In a first-order model of hydrogen, turning a Stark state into a circular one comes down to small spins one-half that follow a combined electric and magnetic field vector. The vector turns uniformly through 90° in time $T$; its constant length $\Omega$ is the precession rate. The product $\Omega T$ is not printed, but the arches contain it. Read the cusp spacing $d$ in (a), counting the start as a cusp, and the top $h$ of each circle in (b).

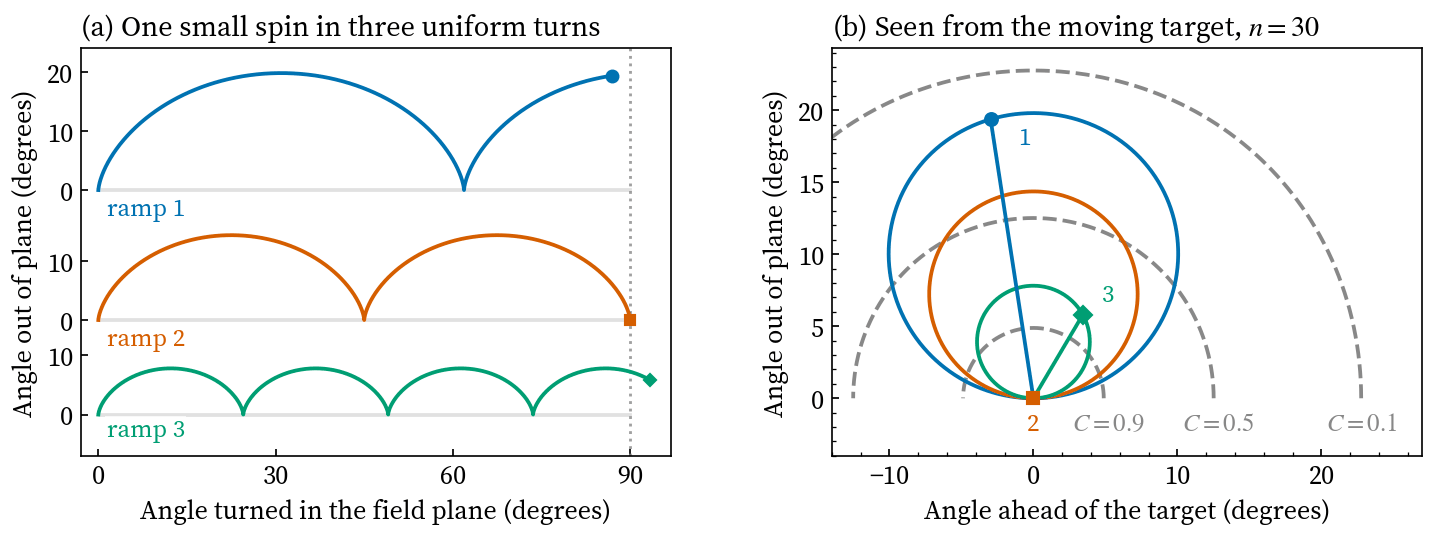

Seen from the turning vector, the spin circles an axis tilted by $h/2$, where $\tan(h/2)=\pi/(2\Omega T)$.

| Ramp | $d$ (±1°) | $h$ (±0.2°) | $h/d$ | $\Omega T$ from $h$ |
|---|---|---|---|---|
| 1 | 62° | 19.8° | 0.32 | 9.0 |
| 2 | 45° | 14.4° | 0.32 | 12.4 |
| 3 | 24.5° | 7.8° | 0.32 | 23 |

The fourth column is constant, close to $1/\pi$. That is the height-to-width ratio of a cycloid, the path of a point on the rim of a rolling wheel. The ramps differ in the size of the wheel, and $\Omega T$ alone sets it.

Ramp 2 offers a check without a ruler, because it ends on a cusp. Count its arches, $N$, and use

$$\Omega T=\sqrt{(2\pi N)^2-(\pi/2)^2}.$$

The result should agree with the table to about 0.1.